# How deep is the mirror?

A weak absorber, 60 nm thick, sits on an ideally smooth Si/Mo mirror for 13.5 nm light. Light can be diffracted on the way down or, after reflection, on the way up. The two paths differ by a phase $\chi$. For a plane mirror at depth $D$ below the absorber,

$$\chi = k\,(d+2D)\,\Delta\kappa ,$$

where $k=2\pi/\lambda$, $d=60$ nm, and $\Delta\kappa$ is the difference between the direction cosines, taken from the normal, of the undiffracted and first-order beams. The stack has no such single plane, but at each source coordinate one can ask which $D$ would give the same $\chi$. Call this the equivalent depth.

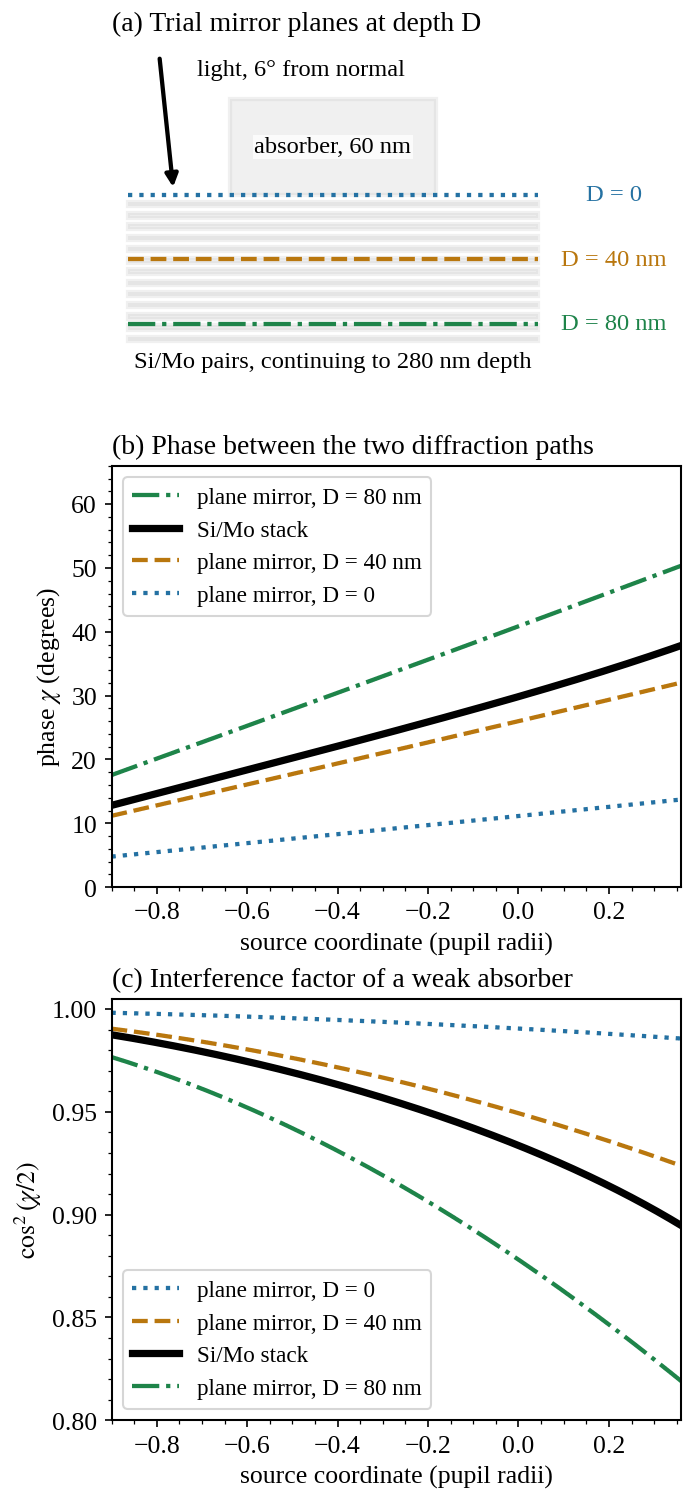

**Use the black curve in panel (b), its position and its bend. What is the equivalent depth at source coordinate −0.4, and what is it at the right edge?**

- **A.** About 50 nm at both
- **B.** About 80 nm, then about 83 nm
- **C.** About 50 nm, then about 53 nm
- **D.** About 50 nm, then about 70 nm

## Answer: C

At a fixed source coordinate, $\chi$ is linear in $D$, so the orange and green curves form a ruler running from 40 to 80 nm. At −0.4 the black curve lies about a quarter of the way up the gap between them:

$$D \approx 40+\tfrac14\times 40 = 50\ \text{nm}.$$

At the right edge it has climbed to nearly a third of the gap, which gives about 53 nm. The widening of the gap cancels out of this reading; only the fraction counts.

## Why the others fail

**A.** A fixed depth of 50 nm would keep the curve a quarter of the way up the gap everywhere, and almost as straight as its neighbours. The black curve bends upward on the right and ends more than a degree above that line.

**B.** This assigns the whole phase to the mirror, setting $2D$ equal to the total length $d+2D\approx160$ nm. The absorber's own 60 nm must be subtracted first. The figure also rules it out directly: a mirror at 80 nm is the green curve, and black stays below it.

**D.** This comes from matching slopes instead of heights. Near the right edge the black curve is indeed about as steep as that of a plane mirror 70 nm deep. But when $D$ varies with source coordinate $x$,

$$\frac{d\chi}{dx}=k(d+2D)\frac{d\Delta\kappa}{dx}+2k\,\Delta\kappa\,\frac{dD}{dx}.$$

The second term adds steepness whenever the depth is growing. A true equivalent depth of 70 nm would put $\chi$ three quarters of the way up the gap, near 46° at the right edge. A drift of only a few nanometres can therefore imitate, in the slope, a mirror lying much deeper.